# Appendix A. Two-sided bound on the dose for a required end coverage

## A.1 Premises and notation

A straight blind pore has length $L$, cross-sectional area $A$ and perimeter $P$. The coordinate $z$ runs from the mouth, $z=0$, to the floor, $z=L$. A precursor pulse begins at $t=0$. The number density of precursor in the gas is $n(z,t)$, and the fraction of occupied wall sites is $\theta(z,t)$. The *end coverage* $\theta_e=\theta(L,t)$ is the coverage of the side wall where it meets the floor. The premises are as follows.

1. **Transport.** The gas is isothermal and diffuses along $z$ with a constant coefficient $D$. The geometry does not change during the pulse. Molecules of mass $m$ strike unit wall area at the rate $n\bar v/4$, where $\bar v=\sqrt{8k_BT/\pi m}$ is the mean speed at temperature $T$.
2. **Irreversible Langmuir uptake.** A molecule striking the wall is bound with probability $b(1-\theta)$, where $b$ is the sticking probability on the fresh wall. It occupies one of $K$ sites per unit area and neither desorbs nor migrates. Both $b$ and $K$ are positive constants.
3. **Fresh wall.** At $t=0$, $\theta=0$ throughout the pore.
4. **Fixed supply.** The density at the mouth is held at $n_0>0$, so the impingement flux there is $F=n_0\bar v/4$.
5. **Non-consuming floor.** No net flux enters the floor: $\partial n/\partial z=0$ at $z=L$.
6. **Quasi-steady gas.** The accumulation term $\partial n/\partial t$ is omitted from the gas balance.

Solutions are taken to be smooth enough for integration over time and differentiation along the pore to be interchanged.

## A.2 Reduced equations

A slice of thickness $dz$ has volume $A\,dz$ and wall area $P\,dz$. By premises 1 and 2, the balances for its gas and its wall sites are

$$
A\frac{\partial n}{\partial t}=AD\frac{\partial^2 n}{\partial z^2}-Pb(1-\theta)\frac{n\bar v}{4},
\qquad
K\frac{\partial\theta}{\partial t}=b(1-\theta)\frac{n\bar v}{4}.
\tag{A1}
$$

Define the reduced depth, density and dose by

$$
\xi=\frac{z}{L},\qquad u=\frac{n}{n_0},\qquad s=\frac{bFt}{K},
$$

and let a prime denote $\partial/\partial\xi$. Multiplying the gas balance by $L^2/(ADn_0)$ and dividing the site balance by $bF$ gives

$$
\gamma h^2\frac{\partial u}{\partial s}=u''-h^2(1-\theta)u,
\qquad
\frac{\partial\theta}{\partial s}=(1-\theta)u,
\tag{A2}
$$

with

$$
h^2=\frac{Pb\bar vL^2}{4AD},\qquad \gamma=\frac{An_0}{PK}.
\tag{A3}
$$

Here $h>0$ is the Thiele modulus of the fresh pore, and $\gamma$ is the number of gas molecules per wall site when the pore is filled to density $n_0$. Premise 6 removes the left side of the first equation in (A2). With premises 4 and 5, the gas then obeys

$$
u''=h^2(1-\theta)u,\qquad u(0,s)=1,\qquad u'(1,s)=0.
\tag{A4}
$$

## A.3 Integration over the dose

Introduce the local exposure

$$
w(\xi,s)=\int_0^s u(\xi,\sigma)\,d\sigma .
$$

The site balance in (A2) is linear in $1-\theta$, with the initial value $1-\theta=1$ from premise 3. Its solution is

$$
1-\theta=e^{-w}.
\tag{A5}
$$

The exposure at the end of the pore is therefore $w_e=-\ln(1-\theta_e)$.

**The density is positive.** By (A5), the coefficient $q=h^2(1-\theta)$ in (A4) is positive. At fixed $s$, let $\varphi$ solve $\varphi''=q\varphi$ with $\varphi(1)=1$ and $\varphi'(1)=0$. Integrating twice from the floor gives

$$
\varphi(\xi)=1+\int_\xi^1(\eta-\xi)\,q(\eta)\,\varphi(\eta)\,d\eta .
$$

Suppose that $\varphi$ had zeros. At the zero nearest the floor the integrand would be non-negative and the right side at least 1, a contradiction. Hence $\varphi>0$. Every solution with zero slope at the floor is a multiple of $\varphi$, so $u=\varphi/\varphi(0)>0$. It follows that $w$ and $\theta$ increase strictly with $s$ at every depth, and that $0<\theta<1$ for $s>0$.

**The exposure obeys an ordinary differential equation.** The site balance turns (A4) into $u''=h^2\,\partial\theta/\partial s$. Integrate this from zero dose to $s$. The left side becomes $w''$, and the right side becomes $h^2\theta$ because the wall starts fresh. Integrating the boundary conditions in the same way gives

$$
w''=h^2\theta=h^2\left(1-e^{-w}\right),\qquad w(0,s)=s,\qquad w'(1,s)=0.
\tag{A6}
$$

The dose now enters as a boundary value.

## A.4 The two bounds

Multiply (A6) by $\xi$ and integrate over the pore. Integration by parts gives

$$
h^2\int_0^1\xi\,\theta\,d\xi=\Big[\xi w'\Big]_0^1-\int_0^1w'\,d\xi=s-w_e .
$$

The boundary term vanishes at the mouth because $\xi=0$ and at the floor because $w'=0$. Substituting for $w_e$ yields the identity

$$
\Delta\equiv s+\ln(1-\theta_e)=h^2\int_0^1\xi\,\theta(\xi,s)\,d\xi .
\tag{A7}
$$

A flat surface has $u=1$ and reaches the coverage $\theta_e$ at the dose $-\ln(1-\theta_e)$, by (A5). Thus $\Delta$ is the additional dose that the pore requires, and it equals $h^2$ times the first moment of the coverage profile.

To bound this moment, integrate (A6) once from the floor:

$$
w'(\xi)=-h^2\int_\xi^1\theta\,d\eta\le 0 .
$$

The exposure decreases with depth. Since $\theta$ is an increasing function of $w$, the coverage is smallest at the end of the pore, and

$$
\theta_e\le\theta(\xi,s)\le 1 .
$$

Multiplication by the non-negative weight $h^2\xi$ preserves these inequalities. Integrating with $\int_0^1\xi\,d\xi=1/2$ and using (A7) gives the result, valid under premises 1–6 for every $h>0$ and $0<\theta_e<1$:

$$
\boxed{\;\frac{\theta_e h^2}{2}\;\le\;s+\ln(1-\theta_e)\;\le\;\frac{h^2}{2}\;}
\tag{A8}
$$

The dose therefore lies between

$$
s_-=-\ln(1-\theta_e)+\frac{\theta_eh^2}{2}
\qquad\text{and}\qquad
s_+=-\ln(1-\theta_e)+\frac{h^2}{2},
\tag{A9}
$$

which differ by

$$
s_+-s_-=\frac{(1-\theta_e)h^2}{2}.
\tag{A10}
$$

The upper inequality in (A8) implies $w_e\ge s-h^2/2$, so $\theta_e\to1$ as $s\to\infty$. The end coverage also starts at zero and increases continuously and strictly with $s$. Each target between 0 and 1 is consequently reached at one dose. A dose below $s_-$ falls short of the target, and a dose of $s_+$ or more meets it.

Multiplying (A9) by $K/(bF)$ and using (A3) converts the bounds to pulse times:

$$
t_-=t_R+\theta_e t_D,\qquad t_+=t_R+t_D,
$$

$$
t_R=-\frac{K}{bF}\ln(1-\theta_e),\qquad t_D=\frac{PKL^2}{2ADn_0}.
\tag{A11}
$$

The reaction time $t_R$ is independent of the pore geometry, and the diffusion time $t_D$ is independent of the sticking probability.

## A.5 Sharpness and the dose within the bounds

Integrating (A6) twice from the floor gives $w-w_e=h^2\int_\xi^1(\eta-\xi)\,\theta\,d\eta$. With $\theta_e\le\theta\le1$, this yields

$$
\frac{\theta_eh^2(1-\xi)^2}{2}\le w-w_e\le\frac{h^2(1-\xi)^2}{2}.
$$

By (A5), $\theta=1-(1-\theta_e)e^{-(w-w_e)}$. At fixed $\theta_e$, the coverage therefore tends to $\theta_e$ at every depth as $h\to0$, and to 1 at every $\xi<1$ as $h\to\infty$. Dominated convergence in (A7) shows that $2\Delta/h^2$ tends to $\theta_e$ in the first limit and to 1 in the second. Neither coefficient of $h^2/2$ in (A8) can be replaced by a tighter one that is independent of $h$.

The value of $\Delta$ at a given $h$ follows from a quadrature. Multiply (A6) by $w'$ and integrate from the floor, where $w'=0$:

$$
\tfrac12(w')^2=h^2\left[w-w_e+e^{-w}-e^{-w_e}\right].
$$

Set $w=w_e+y^2$, so that $y=0$ at the floor and $y=\sqrt\Delta$ at the mouth. The bracket becomes $y^2-(1-\theta_e)(1-e^{-y^2})$. Taking the negative root for $w'=2yy'$ and separating variables gives

$$
h=\sqrt2\int_0^{\sqrt\Delta}\left[1-(1-\theta_e)\frac{1-e^{-y^2}}{y^2}\right]^{-1/2}dy .
\tag{A12}
$$

The integrand is positive, so the right side increases strictly with $\Delta$, and (A12) determines $\Delta$ uniquely.

The end coverage $\theta_e$ is varied in the figure, which compares $2\Delta/h^2$ from (A12) at $h$ = 1, 2 and 5 with the two bounds of (A8). The curves lie near the lower bound for small $h$ and move toward the upper bound as $h$ grows. As $\theta_e\to1$, the bounds close on each other and the additional dose tends to $h^2/2$ for every $h$.

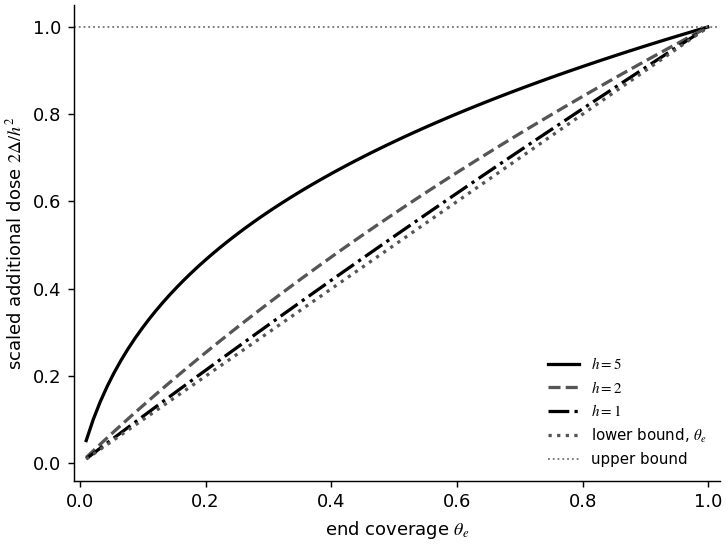

## A.6 The bounds with gas accumulation retained

Replace premise 6 by the condition that the pore contains no precursor at $t=0$. Integrating the full gas balance (A2) over the dose then gives $w''=h^2(\theta+\gamma u)$, with the boundary conditions of (A6). The maximum principle for this parabolic gas balance, whose loss coefficient is non-negative, gives $0\le u\le1$. The exposure therefore still decreases with depth, and $\theta_e\le\theta+\gamma u\le1+\gamma$. Taking the first moment as in Section A.4 yields

$$
\frac{\theta_eh^2}{2}\le s+\ln(1-\theta_e)\le\frac{(1+\gamma)h^2}{2}.
\tag{A13}
$$

The lower bound is unchanged, and the upper bound rises by $\gamma h^2/2$.

## A.7 Numerical illustration

Consider a SiO₂-lined memory hole with $h$ = 2 and a required end coverage of 99.9 percent. A flat surface would need the dose $-\ln(1-\theta_e)$ = 6.90776. By (A8), the hole needs an additional dose between 1.998 and 2.000.

To obtain pulse times, model the hole as a circular cylinder with the following assumed parameters: diameter $d$ = 100 nm, depth $L$ = 5000 nm, site density $K$ = 2 nm⁻², and an ideal precursor gas of molecular mass 150 amu at 500 K, with a partial pressure $p$ = 10 Pa at the mouth. The diffusion coefficient is assumed to have the Knudsen form $D=\bar vd/3$. The sticking probability and times that follow belong to this model and are not properties of SiO₂.

Since $P/A=4/d$, (A3) reduces to $h^2=3b(L/d)^2$, so the stated modulus corresponds to $b$ = 5.33 × 10⁻⁴. With $n_0=p/(k_BT)$, the flux is $F$ = 9.62 × 10¹⁸ cm⁻² s⁻¹, and one unit of dose lasts $K/(bF)$ = 39.0 ms. Equation (A11) gives $t_R$ = 269.25 ms and $t_D$ = 77.96 ms.

| Quantity | Dose $s$ | Pulse time (ms) |
|---|---|---|
| Lower bound, (A9) | 8.90576 | 347.13 |
| Root of (A12) | 8.90623 | 347.15 |
| Upper bound, (A9) | 8.90776 | 347.21 |

The root of (A12) lies between the bounds, which differ by 0.0020, or 0.022 percent of the required dose. The model has $\gamma$ = 1.8 × 10⁻⁵, so retaining gas accumulation raises the upper bound by 3.6 × 10⁻⁵, less than a tenth of that difference. Under premises 1–6, the dose $s_+$ = 8.908, delivered by a pulse of 347.21 ms, secures an end coverage of at least 99.9 percent.